Poles of a distributed RC line with driver resistance and load capacitance

1. Premises and notation

I want the poles of a wire that is charged through a resistance and ends on a capacitance, and from them the late-time approach of its far end to the final voltage. The results hold under four premises.

(P1) The line is uniform and occupies 0 ≤ z ≤ ℓ. Its resistance r and capacitance c per unit length are constants, independent of voltage and frequency. The totals are R = rℓ and C = cℓ.

(P2) The line has no inductance and no leakage. Its capacitance goes to a return conductor held at zero potential.

(P3) An ideal voltage source drives the end z = 0 through a constant resistance Rd > 0. The end z = ℓ is joined to the return conductor by a constant capacitance CL > 0.

(P4) Line and load are uncharged until t = 0, when the source steps from zero to V₀.

I write V(z,t) for the potential and I(z,t) for the current, counted positive toward the load. The imaginary unit is i. A pole at s corresponds to a time dependence exp(st), so a negative s means decay. The two ratios that describe the terminations are

a = Rd/R,   b = CL/C.

2. Equation of the line and its end conditions

Ohm's law for a slice of length dz, and conservation of charge in the same slice, give

∂V/∂z = −rI,   ∂I/∂z = −c ∂V/∂t.

Differentiating the first relation with respect to z and inserting the second, I get ∂²V/∂z² = rc ∂V/∂t. At the near end the source voltage is the line voltage plus the drop across the driver. At the far end the arriving current charges the load. For t > 0, therefore,

V₀ = V(0,t) + Rd I(0,t),   I(ℓ,t) = CL ∂V(ℓ,t)/∂t.

I now set ξ = z/ℓ, τ = t/(RC) and u = V/V₀. The current becomes I = −(V₀/R) ∂u/∂ξ, and the problem reads

∂u/∂τ = ∂²u/∂ξ²  for 0 < ξ < 1,   (1)

u − a ∂u/∂ξ = 1  at ξ = 0,   (2)

∂u/∂ξ + b ∂u/∂τ = 0  at ξ = 1,   (3)

with u = 0 at τ = 0. The output that I follow is the scaled load voltage w(τ) = u(1,τ).

3. Transfer function

I take the Laplace transform in τ, with kernel exp(−pτ), and call the transform of u by the name ū. Since pτ = st, the scaled variable is p = sRC. By (P4) a time derivative turns into a factor p with no initial term. With primes for derivatives in ξ, equations (1) to (3) become

ū″ = pū,   ū(0) − aū′(0) = 1/p,   ū′(1) + bpū(1) = 0.

Let q² = p. The solution of the differential equation that equals 1 at the far end and satisfies the load condition there is

U(ξ) = cosh[q(1 − ξ)] + bq sinh[q(1 − ξ)].   (4)

Indeed, its derivative is

U′(ξ) = −q sinh[q(1 − ξ)] − bq² cosh[q(1 − ξ)],

so that U(1) = 1 and U′(1) = −bp. A solution of a second-order linear equation is fixed by its value and slope at one point. Hence ū(ξ) = W(p)U(ξ), where W(p) = ū(1) is the transform of the output.

The driver condition now reads W(p)G(p) = 1/p, where G(p) = U(0) − aU′(0). Inserting (4) and its derivative and collecting terms, I find

G(p) = (1 + abq²) cosh q + (a + b) q sinh q,   (5)

W(p) = 1/[pG(p)].   (6)

The factor 1/p is the transform of the unit step, so the transfer function from source to load is 1/G. The right side of (5) is even in q, and its power series in p converges everywhere. Thus G is an entire function of p, the choice of sign for q has no effect, and there is no branch cut. The poles of the transfer function are the zeros of G. Since G(0) = 1, none lies at the origin.

4. The poles are real and negative

Suppose that G(p) = 0 for some complex p. Then U satisfies U″ = pU together with U′(0) = U(0)/a and U′(1) = −bpU(1). I multiply the differential equation by the complex conjugate U* and integrate by parts. With all integrals running from 0 to 1,

U*(1)U′(1) − U*(0)U′(0) − ∫|U′|² dξ = p ∫|U|² dξ.

The end conditions turn the first two terms into −bp|U(1)|² and −|U(0)|²/a. Solving for p gives

p = −[∫|U′|² dξ + |U(0)|²/a] / [∫|U|² dξ + b|U(1)|²].   (7)

The denominator is real and positive. The bracket in the numerator is real and non-negative. For it to vanish, U would have to be constant and zero at ξ = 0, which contradicts U(1) = 1. Every zero of G is therefore real and negative, and I lose none by writing p = −x² with x > 0.

5. The pole equation

I put q = ix in (5). Since cosh(ix) = cos x and ix sinh(ix) = −x sin x, the function G(−x²) becomes

D(x) = (1 − abx²) cos x − (a + b) x sin x.   (8)

Where cos x = 0, the magnitude of D is (a + b)x, which is not zero. I may therefore divide D(x) = 0 by (a + b)x cos x without losing a root. The result is

tan x = (1 − abx²)/[(a + b)x],   sₙ = −xₙ²/(RC),   (9)

where x₁ < x₂ < … are the positive roots. Equation (5) is unchanged when a and b are interchanged. At fixed RC, two circuits with interchanged ratios thus have the same poles and the same output.

6. Counting the roots

To label the roots I note that

(1 + iax)(1 + ibx) = 1 − abx² + i(a + b)x,

so D is the real part of (1 + iax)(1 + ibx) exp(ix). Writing each factor in polar form, I obtain

D(x) = M(x) cos φ(x),

M(x) = √[(1 + a²x²)(1 + b²x²)],

φ(x) = x + arctan(ax) + arctan(bx),

with each arctangent between 0 and π/2. The modulus M is positive. From here on a prime is the derivative with respect to the function's own argument. The phase starts at φ(0) = 0 and has the slope

φ′(x) = 1 + a/(1 + a²x²) + b/(1 + b²x²) > 1.   (10)

It rises without bound and passes each odd multiple of π/2 once. There is consequently one root for each n = 1, 2, 3, …, fixed by

xₙ + arctan(axₙ) + arctan(bxₙ) = (n − 1/2)π.   (11)

The two arctangents add up to a value between 0 and π. This places x₁ between 0 and π/2, and each later root between (n − 3/2)π and (n − 1/2)π. At a root cos φ = 0 and sin φ = (−1)ⁿ⁻¹, so

D′(xₙ) = (−1)ⁿ M(xₙ) φ′(xₙ).   (12)

This is not zero, and every pole is simple.

Raising a or b raises φ at each x > 0, so the level in (11) is reached at a smaller x. A larger driver resistance or a larger load therefore lengthens every decay time Tₙ = RC/xₙ². As a and b both tend to zero, (11) gives xₙ → (n − 1/2)π, and T₁ tends to 4RC/π².

7. Step response

I invert (6) by integrating W(p) exp(pτ)/(2πi) upward along a vertical line to the right of the origin. To close the contour on the left I use arcs of the circles |q| = kπ, with k a positive integer.

These circles stay at least π/2 away from the zeros of cosh q, which lie at q = ±i(n − 1/2)π. On them 1/cosh q and tanh q are bounded by a constant independent of k. I write (5) as

G = abp cosh q · [1 + 1/(abp) + (a + b) tanh q/(abq)].

The bracket tends to 1 as k grows, so |W| is bounded by a constant times 1/|p|². The length of an arc grows as |p|, and exp(pτ) stays bounded on the arcs for τ ≥ 0. Their contribution therefore tends to zero, and the residue theorem gives w as the sum of the residues.

The pole of W at p = 0 contributes 1/G(0) = 1. At p = −xₙ², the relation G(−x²) = D(x) gives dG/dp = −D′/(2x), and so p dG/dp = xD′/2. The residue there is 2 exp(−xₙ²τ)/[xₙD′(xₙ)]. With (12), and with sums over n ≥ 1,

w(τ) = 1 − Σ (−1)ⁿ⁻¹ Bₙ exp(−xₙ²τ),   (13)

Bₙ = 2/[xₙ M(xₙ) φ′(xₙ)] > 0.   (14)

8. The smallest root sets the late-time decay

To bound the terms after the first, I expand the denominator of (14) with the help of (10):

xMφ′ = xM + [ax/√(1 + a²x²)] √(1 + b²x²) + [bx/√(1 + b²x²)] √(1 + a²x²).

Each of the three terms is a product of positive increasing functions of x, and the first grows without bound. The Bₙ therefore decrease steadily to zero. The exponentials do not increase with n, so for τ ≥ 0 the sum in (13) is an alternating series with decreasing terms. By the Leibniz criterion, the remainder after the first term has the sign of the second term and a smaller magnitude:

0 < w(τ) − [1 − B₁ exp(−x₁²τ)] < B₂ exp(−x₂²τ).   (15)

Measured against the first term B₁ exp(−x₁²τ), the remainder is less than

ε(τ) = (B₂/B₁) exp[−(x₂² − x₁²)τ].   (16)

Since x₂ > x₁, this tends to zero. At late times the voltage still missing at the load therefore has the asymptotic form

V₀ − V(ℓ,t) ∼ V₀ B₁ exp(−t/T₁),   T₁ = RC/x₁².   (17)

The one-pole response 1 − B₁ exp(−t/T₁) reaches a fraction f of the final value, with 0 < f < 1, at the time

t(f) = T₁ ln[B₁/(1 − f)].   (18)

This time is positive, because (15) at τ = 0, where w = 0, gives B₁ > 1. By (15) again, the full response at that moment exceeds f by less than B₂ exp[−t(f)/T₂].

9. Bounds on the slowest decay time

I can enclose T₁ without solving (9). Expanding (5) in powers of p gives G = 1 + m₁p + m₂p² + …, with

m₁ = 1/2 + a + b + ab,   m₂ = 1/24 + (a + b)/6 + ab/2.

The area between the final level and the response is the limit of 1/p − W(p) as p → 0, which is m₁. In units of time this area defines the Elmore delay,

TE = m₁RC = RC/2 + Rd·C + R·CL + Rd·CL.

The magnitude of G is at most a constant times (1 + |p|) exp(√|p|), so its order as an entire function is below 1. With G(0) = 1 and simple zeros, Hadamard's factorisation theorem gives G(p) = Π (1 + p/xₙ²). I take the logarithm of the product and of the power series and compare the coefficients of p and p²:

Σ 1/xₙ² = m₁,   Σ 1/xₙ⁴ = m₁² − 2m₂.

The second sum exceeds its first term, 1/x₁⁴. It is also less than m₁/x₁², because 1/xₙ² < 1/x₁² for n > 1. Together these give

(m₁ − 2m₂/m₁) RC < T₁ < √(m₁² − 2m₂) RC < TE.   (19)

When b grows at fixed a, both m₁ and m₂ grow linearly in b, so m₂/m₁² tends to zero and both bounds approach TE in ratio. Since m₁/[(1 + a)b] tends to 1, the ratio of T₁ to (R + Rd)CL tends to 1 as well.

10. Numerical illustration: a bus wire driving a pad

I represent an aluminium bus wire by a model metal line with assumed parameters: length ℓ = 5 mm, resistance r = 60 Ω/mm, capacitance c = 0.2 pF/mm, and driver resistance Rd = 150 Ω. The results below belong to this model. The pad is specified by b = 5.

These inputs give R = 300 Ω, C = 1 pF, RC = 300 ps, CL = 5 pF and a = 0.50. I solve (11) for the first three roots, and take the poles from (9) and the amplitudes from (14):

n = 1:  x₁ = 0.3485,  s₁ = −0.4048 ns⁻¹,  T₁ = 2470 ps,  B₁ = 1.033

n = 2:  x₂ = 2.359,  s₂ = −18.54 ns⁻¹,  T₂ = 53.92 ps,  B₂ = 0.0372

n = 3:  x₃ = 5.124,  s₃ = −87.50 ns⁻¹,  T₃ = 11.43 ps,  B₃ = 0.00516

The expansion coefficients are m₁ = 8.500 and m₂ = 2.208. The bounds (19) place T₁ between 2.3941 ns and 2.4708 ns, and the value from the root, 2.4702 ns, lies between them. The Elmore delay is longer, 2.55 ns. The large-b form (R + Rd)CL is shorter, 2.25 ns.

The first decay time is 45.8 times the second. The bound (16) on the relative remainder falls below 0.001 after t = 198 ps. From (18), the one-pole response reaches half of V₀ at 1.79 ns and nine tenths of V₀ at 5.77 ns. Both times are later than that threshold. At the first of them, (15) puts the full response above one half by less than 1.4 × 10⁻¹⁶. From the threshold onward, the voltage missing at the pad is therefore

V₀ − V(ℓ,t) ≈ 1.033 V₀ exp[−t/(2.470 ns)],

with a remainder smaller than 0.001 times the one-pole term B₁V₀ exp(−t/T₁).

Only the slowest decay time keeps growing with the load, while T₂ and T₃ level off, so a larger pad separates the first pole further from the rest. The figure shows the three times from (11) against b, at fixed a = 0.50 and RC = 300 ps, with the pad of this example marked at b = 5. T₁ stays below the Elmore delay throughout, and at large b both approach (R + Rd)CL in ratio.

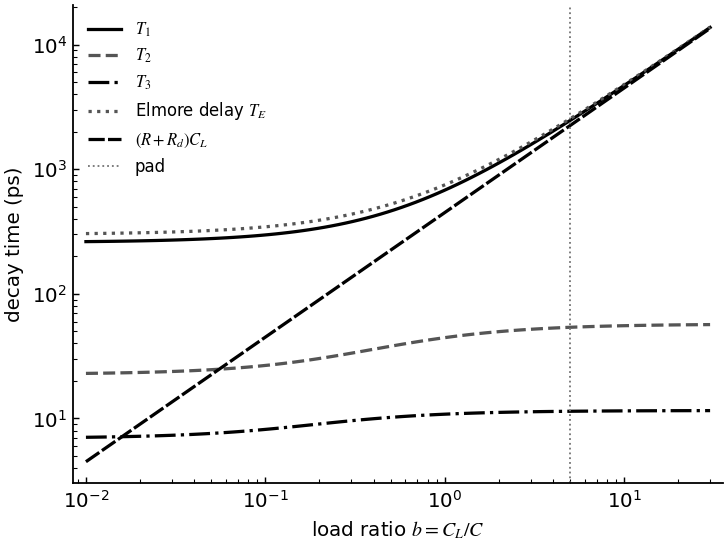

